\section*{Acid--base enhancement of germanium oxide dissolution}

\subsection*{Statement}

Germanium covered by a film of its dioxide dissolves in an aqueous peroxide slurry. Let $h=[\mathrm{H^+}]$, let $S_0$ be the concentration of neutral germanic acid in equilibrium with the oxide, and let $K_1$ and $K_2$ be the first and second acid dissociation constants of that acid. The total solubility of germanium is
\begin{equation}
S(h)=S_0\left(1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}\right).
\label{sol}
\end{equation}
If removal is limited by transport of dissolved germanium into a well-buffered, initially germanium-free slurry with bulk value $h_b$, the initial recession rate of the germanium is
\begin{equation}
v_0=k_mV_mS(h_b).
\label{rate}
\end{equation}
Here $k_m$ is the mass-transfer coefficient of dissolved germanium and $V_m$ is the molar volume of elemental germanium, not that of its oxide.

Three consequences are proved below.
\begin{itemize}
\item The slope of $\log_{10}S$ against pH equals the mean negative charge number of the dissolved germanium.
\item A finite buffer makes the surface more acidic than the bulk and lowers the rate below (\ref{rate}), by an amount with an explicit bound.
\item In a closed volume of slurry the rate decays exponentially from $v_0$ as germanium accumulates.
\end{itemize}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Germanium leaves the solid by dissolution alone; the abrasive carries away no solid oxide. The amount of germanium stored in the oxide film is constant in time.
\item The oxide is a single phase of fixed composition and is in equilibrium with the liquid touching it. Temperature, pressure, water activity and ionic strength are fixed, and the activity coefficients of the solutes are constant.
\item Dissolved germanium consists of $\mathrm{H_4GeO_4}$, $\mathrm{H_3GeO_4^-}$ and $\mathrm{H_2GeO_4^{2-}}$, with concentrations $c_0$, $c_1$ and $c_2$. Peroxide forms no complexes with them and remains undissociated. Proton exchange is in equilibrium at every point of the liquid.
\item Solutes cross a flat stagnant layer of thickness $\delta$ by steady diffusion. The three germanium species have the common diffusivity $D$. An indifferent electrolyte keeps the electric field at zero, and no liquid flows normal to the surface.
\item The bulk slurry is well mixed and initially contains no germanium. ``Well-buffered'' means that the surface value $h_s$ equals $h_b$; the effect of a finite buffer is derived separately.
\item Oxidation is fast enough to maintain the oxide film.
\end{enumerate}

Concentrations are amounts per volume, and $c^\circ=1\ \mathrm{mol\,dm^{-3}}$. The conventions $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_i=-\log_{10}(K_i/c^\circ)$ are used. The constants $K_i$ are concentration quotients at the fixed ionic strength. The initial rate refers to the time when the diffusion profile has become steady and the bulk germanium concentration is still zero.

\subsection*{Proof of the solubility formula}

The oxide dissolves by
\begin{equation}
\mathrm{GeO_2(s)+2H_2O\rightleftharpoons H_4GeO_4}.
\label{diss}
\end{equation}
At equilibrium the chemical potentials satisfy
\begin{equation}
\mu_{\mathrm{GeO_2}}+2\mu_{\mathrm{H_2O}}
=\mu_0^\circ+RT\ln\frac{\gamma_0c_0}{c^\circ},
\end{equation}
where $\mu_0^\circ$ and $\gamma_0$ are the standard chemical potential and the activity coefficient of the neutral acid. By premise 2 the left side, $\mu_0^\circ$, $T$ and $\gamma_0$ are fixed. Hence $c_0$ has one value at the oxide surface for every pH. This value is $S_0$.

The two dissociation equilibria are
\begin{equation}
K_1=\frac{h\,c_1}{c_0},\qquad K_2=\frac{h\,c_2}{c_1}.
\label{dissoc}
\end{equation}
With $c_0=S_0$ the first gives $c_1=S_0K_1/h$. Inserting this in the second gives $c_2=K_2c_1/h=S_0K_1K_2/h^2$. Each species carries one germanium atom, so the total dissolved germanium is $c_0+c_1+c_2$, which is (\ref{sol}).

The enhancement therefore comes from the two anions. They add to a neutral concentration that the solid holds constant; they do not reduce it.

\subsection*{Proof of the rate formula}

Let $x$ run from the oxide surface at $x=0$ to the bulk at $x=\delta$, and let $C=c_0+c_1+c_2$. Proton exchange converts the germanium species into one another but leaves $C$ unchanged. In the steady state the total germanium flux
\begin{equation}
N=-D\frac{dc_0}{dx}-D\frac{dc_1}{dx}-D\frac{dc_2}{dx}
=-D\frac{dC}{dx}
\label{flux}
\end{equation}
is therefore independent of $x$. Integration from $C(0)=S(h_s)$ to the bulk value $C(\delta)=C_b$ gives
\begin{equation}
N=\frac{D}{\delta}\left[S(h_s)-C_b\right]
=k_m\left[S(h_s)-C_b\right],\qquad k_m=\frac{D}{\delta}.
\label{film}
\end{equation}
The common diffusivity makes $k_m$ independent of pH.

Let $n_{\mathrm{ox}}$ be the amount of germanium in the oxide per unit area. Recession of the element at speed $v$ supplies $v/V_m$ to the film, and dissolution removes $N$:
\begin{equation}
\frac{dn_{\mathrm{ox}}}{dt}=\frac{v}{V_m}-N.
\label{oxide}
\end{equation}
Premise 1 sets the left side to zero, so $v=V_mN$. The volume in this relation belongs to the element that is consumed. With $C_b=0$ and $h_s=h_b$, (\ref{film}) gives $v_0=k_mV_mS(h_b)$, which is (\ref{rate}).

\subsection*{Dependence on pH}

In terms of the logarithmic constants, the enhancement over the neutral acid is
\begin{equation}
E=\frac{S}{S_0}=1+10^{\mathrm{pH}-\mathrm{p}K_1}
+10^{2\mathrm{pH}-\mathrm{p}K_1-\mathrm{p}K_2}.
\label{enh}
\end{equation}
Differentiating its logarithm gives
\begin{equation}
\frac{d\log_{10}S}{d\,\mathrm{pH}}
=\frac{K_1/h+2K_1K_2/h^2}{1+K_1/h+K_1K_2/h^2}
=\frac{c_1+2c_2}{c_0+c_1+c_2}=\bar n .
\label{slope}
\end{equation}
The factor 2 arises because the last term of (\ref{enh}) contains twice the pH in its exponent. The quotient $\bar n$ is the mean negative charge number per dissolved germanium atom, and it lies between 0 and 2. At fixed $k_m$ and $V_m$, $\log_{10}v_0$ has the same slope.

The rate is twice the neutral-acid rate $k_mV_mS_0$ when $E=2$. Put $w=K_1/h$ and $\rho=K_2/K_1$. Then $w+\rho w^2=1$, whose positive root is
\begin{equation}
w=\frac{2}{1+\sqrt{1+4\rho}} .
\end{equation}
Since $\log_{10}w=\mathrm{pH}-\mathrm{p}K_1$, the doubling pH is
\begin{equation}
\mathrm{pH}_2=\mathrm{p}K_1+\log_{10}\frac{2}{1+\sqrt{1+4K_2/K_1}} .
\label{double}
\end{equation}

\subsection*{Effect of a finite buffer}

Let a buffer pair HB/B, with charges omitted, have dissociation constant $K_a$ and total concentration $C_B$. Both forms have diffusivity $D$, and neither is consumed at the surface. The total buffer flux is then zero, so $C_B$ is uniform and $[\mathrm{HB}]=C_Bh/(h+K_a)$.

Count protons relative to $\mathrm{H_2O}$, $\mathrm{H_4GeO_4}$ and B. The proton excess is
\begin{equation}
P=h+[\mathrm{HB}]-[\mathrm{OH^-}]-c_1-2c_2 .
\end{equation}
No acid--base reaction in the liquid changes $P$, so its steady flux is uniform. Oxidation and dissolution together give
\begin{equation}
\mathrm{Ge+2H_2O_2\longrightarrow H_4GeO_4},
\label{net}
\end{equation}
which creates no proton excess. The flux of $P$ is therefore zero at the surface and throughout the layer.

Let $D_{\mathrm H}$ and $D_{\mathrm{OH}}$ be the diffusivities of $\mathrm{H^+}$ and $\mathrm{OH^-}$, let $K_w=h[\mathrm{OH^-}]$, and define
\begin{equation}
g(h)=D_{\mathrm H}h-D_{\mathrm{OH}}\frac{K_w}{h},\qquad
q(h)=S_0\left(\frac{K_1}{h}+\frac{2K_1K_2}{h^2}\right).
\end{equation}
Integrating the zero flux from the surface to the germanium-free bulk gives
\begin{equation}
g(h_s)-g(h_b)+DC_B\left(\frac{h_s}{h_s+K_a}-\frac{h_b}{h_b+K_a}\right)=D\,q(h_s).
\label{proton}
\end{equation}
The left side increases with $h_s$, vanishes at $h_s=h_b$ and grows without bound. The right side is positive and decreases. There is thus one solution, and it obeys $h_s>h_b$. Because $S$ decreases with $h$, the actual rate $k_mV_mS(h_s)$ lies below (\ref{rate}).

For the bound, note that $g(h_s)-g(h_b)>0$ and $q(h_s)<q(h_b)$. Dropping the former from (\ref{proton}) and replacing $q(h_s)$ by $q(h_b)$ yields
\begin{equation}
\frac{C_BK_a(h_s-h_b)}{(h_s+K_a)(h_b+K_a)}<q(h_b).
\end{equation}
Define
\begin{equation}
\varepsilon=\frac{q(h_b)(h_b+K_a)}{K_aC_B}.
\end{equation}
The inequality then reads $h_s-h_b<\varepsilon(h_s+K_a)$. For $\varepsilon<1$, collecting the terms in $h_s$ gives
\begin{equation}
0<h_s-h_b<\frac{\varepsilon(h_b+K_a)}{1-\varepsilon}.
\label{bound}
\end{equation}
As $C_B$ grows at fixed $h_b$ and $K_a$, $\varepsilon$ tends to zero and $h_s$ tends to $h_b$. This recovers premise 5.

\subsection*{Peroxide supply}

By (\ref{net}) each germanium atom consumes two peroxide molecules. Let peroxide have diffusivity $D_p$, bulk concentration $C_p$ and surface concentration $C_{p,s}$, and let it react nowhere else. Its flux to the surface is $D_p(C_p-C_{p,s})/\delta$. Equating this to $2N=2DS/\delta$ gives
\begin{equation}
C_{p,s}=C_p-\frac{2D}{D_p}S .
\label{perox}
\end{equation}
A concentration cannot be negative, so $C_p\geq 2DS/D_p$ is necessary for dissolution to proceed at the transport-limited rate with a steady oxide film.

\subsection*{Accumulation of dissolved germanium}

Let a closed, well-mixed volume $V_L$ of slurry serve an area $A$. Its pH remains fixed, the profile in the layer is steady at each instant, and the germanium content of the layer is left out of the balance. Equation (\ref{film}) then gives
\begin{equation}
V_L\frac{dC_b}{dt}=Ak_m(S-C_b),\qquad C_b(0)=0 .
\end{equation}
Its solution is $C_b=S[1-\exp(-k_mAt/V_L)]$. Since $v=k_mV_m(S-C_b)$,
\begin{equation}
v(t)=v_0\exp\left(-\frac{k_mA}{V_L}t\right).
\label{decay}
\end{equation}
The total recession is the time integral $V_mSV_L/A$. This corresponds to the amount $SV_L$ of germanium that saturates the slurry. Formula (\ref{rate}) is the starting value of this decay.

\subsection*{Numerical illustration: germanium in peroxide slurry at pH 7}

The following is a model of germanium in a peroxide slurry at pH 7. Its assumed chemical parameters are $S_0=$ 40 $\mathrm{mol\,m^{-3}}$, $\mathrm{p}K_1=$ 9.3 and $\mathrm{p}K_2=$ 12.7. The assumed molar volume of the element is 14 $\mathrm{cm^3\,mol^{-1}}$. An assumed diffusivity of 1000 $\mathrm{\mu m^2\,s^{-1}}$ and an assumed layer thickness of 100 $\mathrm{\mu m}$ give $k_m=$ 10 $\mathrm{\mu m\,s^{-1}}$.

Equation (\ref{enh}) gives $E=$ 1.0050, so the anions raise the solubility by 0.501 per cent. The total solubility is $S=$ 40.20 $\mathrm{mol\,m^{-3}}$. The initial recession rate follows from (\ref{rate}):
\begin{equation}
v_0=k_mV_mS=5.63\ \mathrm{nm\,s^{-1}} .
\end{equation}
By (\ref{double}) the doubling pH of this model is 9.30. At pH 7 the neutral acid thus carries more than nine tenths of the dissolved germanium, and the enhancement develops at higher pH.

The initial rate is nearly flat around pH 7, close to the value for the neutral acid alone, then climbs ever more steeply and reaches twice that value at the doubling pH. The curve shows $v_0$ from (\ref{rate}) against the bulk pH of a well-buffered slurry, with $k_m=$ 10 $\mathrm{\mu m\,s^{-1}}$, $V_m=$ 14 $\mathrm{cm^3\,mol^{-1}}$, $S_0=$ 40 $\mathrm{mol\,m^{-3}}$, $\mathrm{p}K_1=$ 9.3 and $\mathrm{p}K_2=$ 12.7 held fixed.

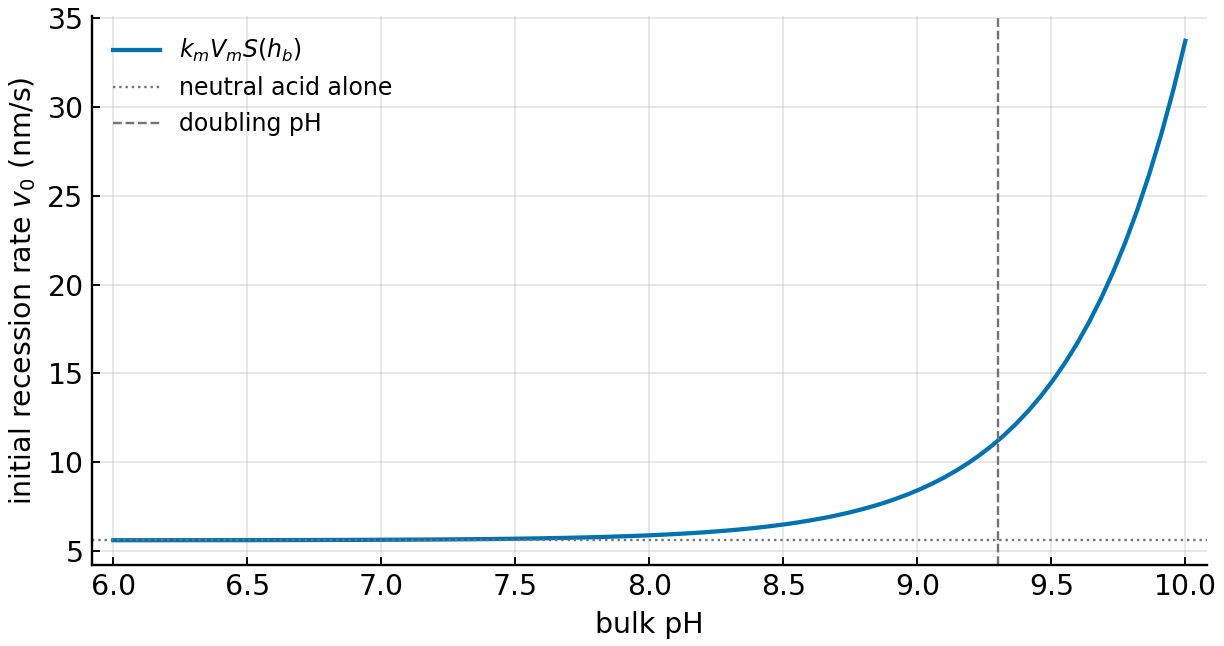

For the buffer, assume $C_B=$ 20 $\mathrm{mol\,m^{-3}}$ and $\mathrm{p}K_a=$ 7. The bound (\ref{bound}) places the surface pH between 6.983 and 7. The resulting reduction of the rate is less than 0.020 per cent.

For the oxidant, assume $C_p=$ 1000 $\mathrm{mol\,m^{-3}}$ and $D_p=D$. Equation (\ref{perox}) leaves 920 $\mathrm{mol\,m^{-3}}$ of peroxide at the surface, so the necessary supply condition is met. The calculated initial rate of the model is 5.63 $\mathrm{nm\,s^{-1}}$.